# Thermal run-out and the temperature tolerance of wafer alignment

## 1. Premises and conventions

Two silicon wafers are joined by copper thermocompression. Their heaters stand at slightly different temperatures near 350 °C.

- **Match.** At the reference temperature $T_0$ the two mark patterns coincide. The outermost marks lie at radius $R$, measured at $T_0$.
- **Temperatures.** At contact, wafer $i$ ($i=1,2$) is uniform at $T_i=T_0+\Delta T_i$.
- **Free expansion.** Up to contact each wafer expands freely and isotropically in its plane. A reference distance $r$ becomes $s_i r$, with $s_i=1+\varepsilon_i$.
- **Local coefficient.** With $L_0$ the length at $T_0$,
$$\alpha_i(T)=\frac{1}{L_0}\frac{dL}{dT},\qquad \varepsilon_i=\int_{T_0}^{T_i}\alpha_i(T)\,dT .$$
- **Mean coefficient.** For $\Delta T_i\neq0$, $a_i=\varepsilon_i/\Delta T_i$. Hence $\varepsilon_i=a_i\Delta T_i$ without any expansion in small quantities.
- **Copper pads.** Each pad centre is carried by the silicon beneath it. A pad that expands about its centre leaves that centre in place, so copper's own coefficient does not enter.
- **Misplacement.** This is the distance between corresponding mark centres at contact.
- **Run-out.** $M$ is the largest misplacement on the wafer, after the rigid shift and rotation have been chosen to make it as small as possible.

**Statement.**
$$M=R\,|a_1\Delta T_1-a_2\Delta T_2| .$$
For equal wafers whose local coefficient has the constant value $a>0$ between $T_1$ and $T_2$, a tolerance $M<d$ requires
$$|\Delta T_1-\Delta T_2|<\frac{d}{aR}.$$

## 2. The smallest model: two marks per wafer

Replace each wafer by a bar with marks at $+R$ and $-R$. A bar has one internal coordinate, its length. The aligner has one coordinate, the shift $t$ of bar 1 relative to bar 2 along their common line.

Positions at contact:
$$x_1^{\pm}=t\pm s_1R,\qquad x_2^{\pm}=\pm s_2R .$$

Misplacements, with $e=\varepsilon_1-\varepsilon_2=s_1-s_2$:
$$u_\pm=x_1^\pm-x_2^\pm=t\pm Re .$$

For real $p,q$, one of $p+q$ and $p-q$ adds two terms of like sign, so $\max(|p+q|,|p-q|)=|p|+|q|$. Therefore
$$W(t)=\max(|u_+|,|u_-|)=|t|+R|e| .$$

The minimum lies at $t=0$:
$$M=R|e|=R\,|a_1\Delta T_1-a_2\Delta T_2| .$$

Two consequences:

- The best alignment puts centre on centre. The misplacements at the two ends are then equal and opposite.
- Aligning on one end mark, $t=Re$, makes $u_-=0$ and $u_+=2Re$. The worst misplacement doubles.

## 3. Equal wafers

**Constant coefficient.** If $\alpha(T)=a$ between $T_1$ and $T_2$, then
$$e=\int_{T_2}^{T_1}\alpha\,dT=a(T_1-T_2)=a(\Delta T_1-\Delta T_2).$$
The condition $R|e|<d$ is the stated tolerance. The reference temperature has dropped out.

**Coefficient that varies linearly.** Let both wafers have
$$\alpha(T)=\alpha_0+\beta\,(T-T_0).$$
Write $\delta=\Delta T_1-\Delta T_2$ and $\Delta_m=(\Delta T_1+\Delta T_2)/2$. Then
$$e=\alpha_0\delta+\tfrac{\beta}{2}\left(\Delta T_1^2-\Delta T_2^2\right)=\left(\alpha_0+\beta\Delta_m\right)\delta .$$

The bracket is the local coefficient at the midpoint temperature $T_m=T_0+\Delta_m$. For $\alpha(T_m)>0$ the tolerance keeps its form:
$$|\delta|<\frac{d}{\alpha(T_m)\,R}.$$

**Which coefficient belongs in the formula.** The mean coefficients counted from $T_0$ are $a_i=\alpha_0+\beta\Delta T_i/2$. For $\beta\neq0$ and $\delta\neq0$ they differ, although the material is the same. Put $\bar a=(a_1+a_2)/2$. Then
$$a_1\Delta T_1-a_2\Delta T_2=\bar a\,\delta+(a_1-a_2)\,\Delta_m,\qquad a_1-a_2=\tfrac{\beta}{2}\,\delta .$$
The second term equals $\tfrac{\beta}{2}\Delta_m\delta$. Setting $a_1=a_2=\bar a$ drops it. The general run-out formula takes the two means $a_1,a_2$; the tolerance for equal wafers takes the local coefficient at $T_m$.

## 4. Numbers for the heater pair

**Given.**

- reference temperature $T_0$ = 293 K
- heaters at 350.5 °C and 349.5 °C, so $\delta$ = 1.0 K
- outermost marks at $R$ = 150 mm
- tolerance $d$ = 500 nm

**Coefficient.** The compiled value for silicon at 293 K is $\alpha_0$ = 2.6 ppm/K (Kaye and Laby Online, NPL). The slope is assumed: $\beta$ = 0.004 ppm/K². The results below are therefore those of a model wafer with this slope.

**Midpoint.** $\Delta_m$ = 330.1 K, hence
$$\alpha(T_m)=\alpha_0+\beta\Delta_m$$
has the value 3.92 ppm/K.

**Run-out.** $M=R\,\alpha(T_m)\,|\delta|$ = 588 nm. This exceeds $d$.

**Tolerance.** $d/(\alpha(T_m)R)$ = 0.850 K. The heater difference must stay below this value when the midpoint is held.

The choice of coefficient decides the verdict:

| coefficient put into $d/(aR)$ | value, ppm/K | allowed difference, K |
|---|---:|---:|
| local, at $T_0$ | 2.6 | 1.28 |
| mean from $T_0$ to $T_m$ | 3.26 | 1.02 |
| local, at $T_m$ | 3.92 | 0.850 |

The first two rows would pass the given heaters. The third, which follows from the integral between $T_2$ and $T_1$, rejects them.

The midpoint offset $\Delta_m$ is varied in the plot of the allowed difference $d/(aR)$ for the three choices of coefficient, with $R$ = 150 mm, $d$ = 500 nm, $\alpha_0$ = 2.6 ppm/K and $\beta$ = 0.004 ppm/K² held fixed. The three curves start together at $\Delta_m=0$ and separate as the midpoint moves away from $T_0$. With the local coefficient at $T_m$, the limit falls to the given heater difference at $\Delta_m$ = 183 K, while at the offset of the heater pair the other two curves still lie above that difference.

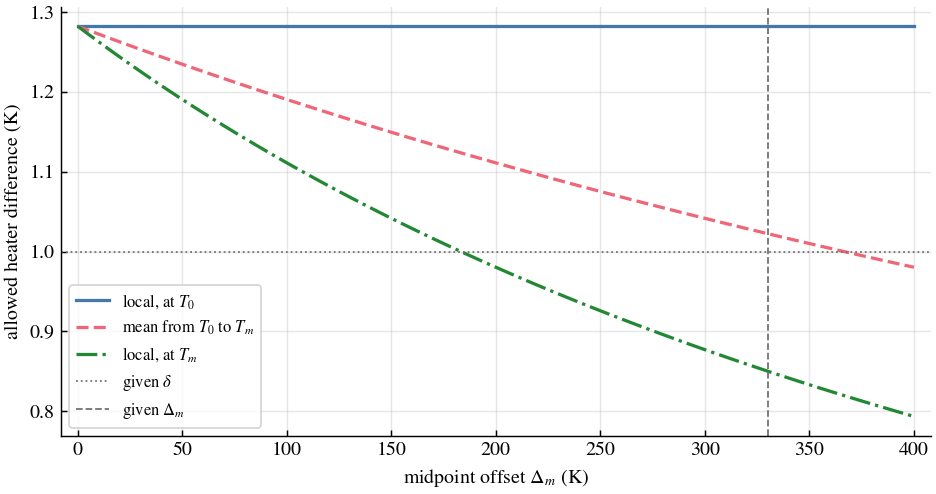

The two terms of Section 3 show where the difference sits. The term $R\bar a\delta$ gives 489 nm. The two means differ by 0.00200 ppm/K, but this difference multiplies the whole offset $\Delta_m$ and gives a further 99.0 nm.

## 5. Comparison with the full wafer

Now let marks fill the disc $r\le R$. Wafer 2 may be rotated by $\theta$, and wafer 1 shifted by a vector $\mathbf t$. With $Q$ the rotation matrix,
$$\mathbf u(\mathbf r)=A\mathbf r+\mathbf t,\qquad A=s_1\mathbb 1-s_2Q(\theta).$$

**Length of $A\mathbf r$.** Since $Q^{T}Q=\mathbb 1$ and $Q+Q^{T}=2\cos\theta\,\mathbb 1$,
$$A^{T}A=\left(s_1^2+s_2^2-2s_1s_2\cos\theta\right)\mathbb 1=\left[e^2+4s_1s_2\sin^2\tfrac{\theta}{2}\right]\mathbb 1 .$$
With $s_1,s_2>0$ this gives $|A\mathbf r|\ge r|e|$.

**Lower bound.** For two opposite edge marks, $|\mathbf r|=R$,
$$|\mathbf u(\mathbf r)|^2+|\mathbf u(-\mathbf r)|^2=2|A\mathbf r|^2+2|\mathbf t|^2\ge 2R^2e^2 .$$
The larger of the two misplacements is at least $R|e|$, whatever the shift and rotation.

**Attainment.** At $\theta=0$, $\mathbf t=0$ the misplacement is $r|e|\le R|e|$ for every mark.

Hence the disc has $M=R|e|$, the value found for the bar. Two opposite edge marks fix the run-out of the whole wafer, and the marks between them leave it unchanged.

**Where bar and disc differ.** At the best alignment the bar has the mean square misplacement $M^2$. On the disc, with uniform mark density,
$$\langle u^2\rangle=\frac{1}{\pi R^2}\int_0^R (re)^2\,2\pi r\,dr=\frac{M^2}{2}.$$

If $M>d$, both marks of the bar fail. On the disc the marks with $r<d/|e|$ still pass, and they occupy the area fraction
$$f=\left(\frac{d}{M}\right)^2 .$$
If $M<d$, then $f=1$.

For the model wafer with $T_m$ held:

| $\delta$, K | $M$, nm | bar | disc fraction $f$ |
|---:|---:|---|---:|
| 0.25 | 147 | both pass | 1 |
| 0.50 | 294 | both pass | 1 |
| 1.0 | 588 | both fail | 0.723 |
| 2.0 | 1180 | both fail | 0.181 |

## 6. What the bond locks, and how a pattern can be pre-scaled

Assume that the bond forms at contact and does not slip. The edge mark of wafer 1 then faces a fixed material point of wafer 2. Let that point have reference radius $X$. With centres aligned,
$$s_2X=s_1R\quad\Rightarrow\quad X-R=R\,\frac{\varepsilon_1-\varepsilon_2}{1+\varepsilon_2}.$$

In the reference coordinates of wafer 2 the locked misplacement is thus $M/(1+\varepsilon_2)$. For the heater pair this is 587.5 nm, against 588.1 nm at contact.

The same equation gives a correction. Write the pattern of wafer 2 larger by the factor $1+\mu$ at $T_0$, with
$$\mu=\frac{\varepsilon_1-\varepsilon_2}{1+\varepsilon_2}.$$
Its edge mark then lies at $X$, and the run-out at the planned temperatures vanishes. Here $\mu$ = 3.92 ppm.

Pre-scaling leaves a tolerance on deviations. If $T_1$ departs from its planned value by $\eta$ while $T_2$ is held, the run-out is
$$R\left|\int_{T_1}^{T_1+\eta}\alpha\,dT\right|=R\,|\eta|\,\left|\alpha\!\left(T_1+\tfrac{\eta}{2}\right)\right| .$$
The last step uses the linear $\alpha(T)$. The planned difference has been removed from the budget; the deviation from the plan has taken its place.

## 7. Unlike wafers

Let wafer 2 be a model carrier with an assumed constant coefficient $a_2$ = 3.5 ppm/K. Wafer 1 is the model wafer above, held at $T_m$, so $\Delta T_1=\Delta_m$ and $a_1$ = 3.26 ppm/K.

At equal temperatures
$$M=R\,|a_1-a_2|\,\Delta_m ,$$
which is 11.9 µm. Equal heaters do not remove the run-out when the means differ.

For $a_2>0$ the general condition can be solved for the carrier:
$$R\,|a_1\Delta T_1-a_2\Delta T_2|<d\quad\Longleftrightarrow\quad\left|\Delta T_2-\frac{a_1}{a_2}\Delta T_1\right|<\frac{d}{a_2R}.$$

The window is centred at a carrier temperature of 327.4 °C, which is 22.6 K below wafer 1. Its half-width is 0.952 K. For $a_1=a_2=a$ the centre moves to $\Delta T_2=\Delta T_1$, and the condition becomes the one for equal wafers.

## 8. Problems

**Problem 1.** Keep the silicon model, $T_m$ and $d$, but place the outermost marks at 100 mm. Does a heater difference of 1.0 K pass?

*Solution.* The allowed difference is $d/(\alpha(T_m)R)$ = 1.28 K. The pair passes.

**Problem 2.** Return to $R$ = 150 mm. The heaters differ by 0.50 K about the same $T_m$. The aligner leaves a shift of 100 nm and a rotation of 0.5 µrad. Find the worst misplacement on the disc.

*Solution.* The matrix $A$ is a rotation times a scale factor, so $A\mathbf r$ takes every direction as $\mathbf r$ goes round the edge. At one edge mark it is parallel to $\mathbf t$. By the triangle inequality that mark is the worst:
$$u_{\max}=R\sqrt{e^2+4s_1s_2\sin^2\tfrac{\theta}{2}}+|\mathbf t| .$$
The first term is 303 nm, the sum 403 nm. It lies below $d$.

**Problem 3.** Both heaters of Section 4 drift upward by 10 K, with their difference unchanged. By how much does the run-out change?

*Solution.* $\delta$ is fixed and $\Delta_m$ grows by the drift $D$. From $M=R(\alpha_0+\beta\Delta_m)\delta$ with $\delta>0$ and a positive bracket, the change is $R\beta\delta D$ = 6 nm. For a constant coefficient, $\beta=0$, a common drift leaves the run-out of equal wafers unchanged.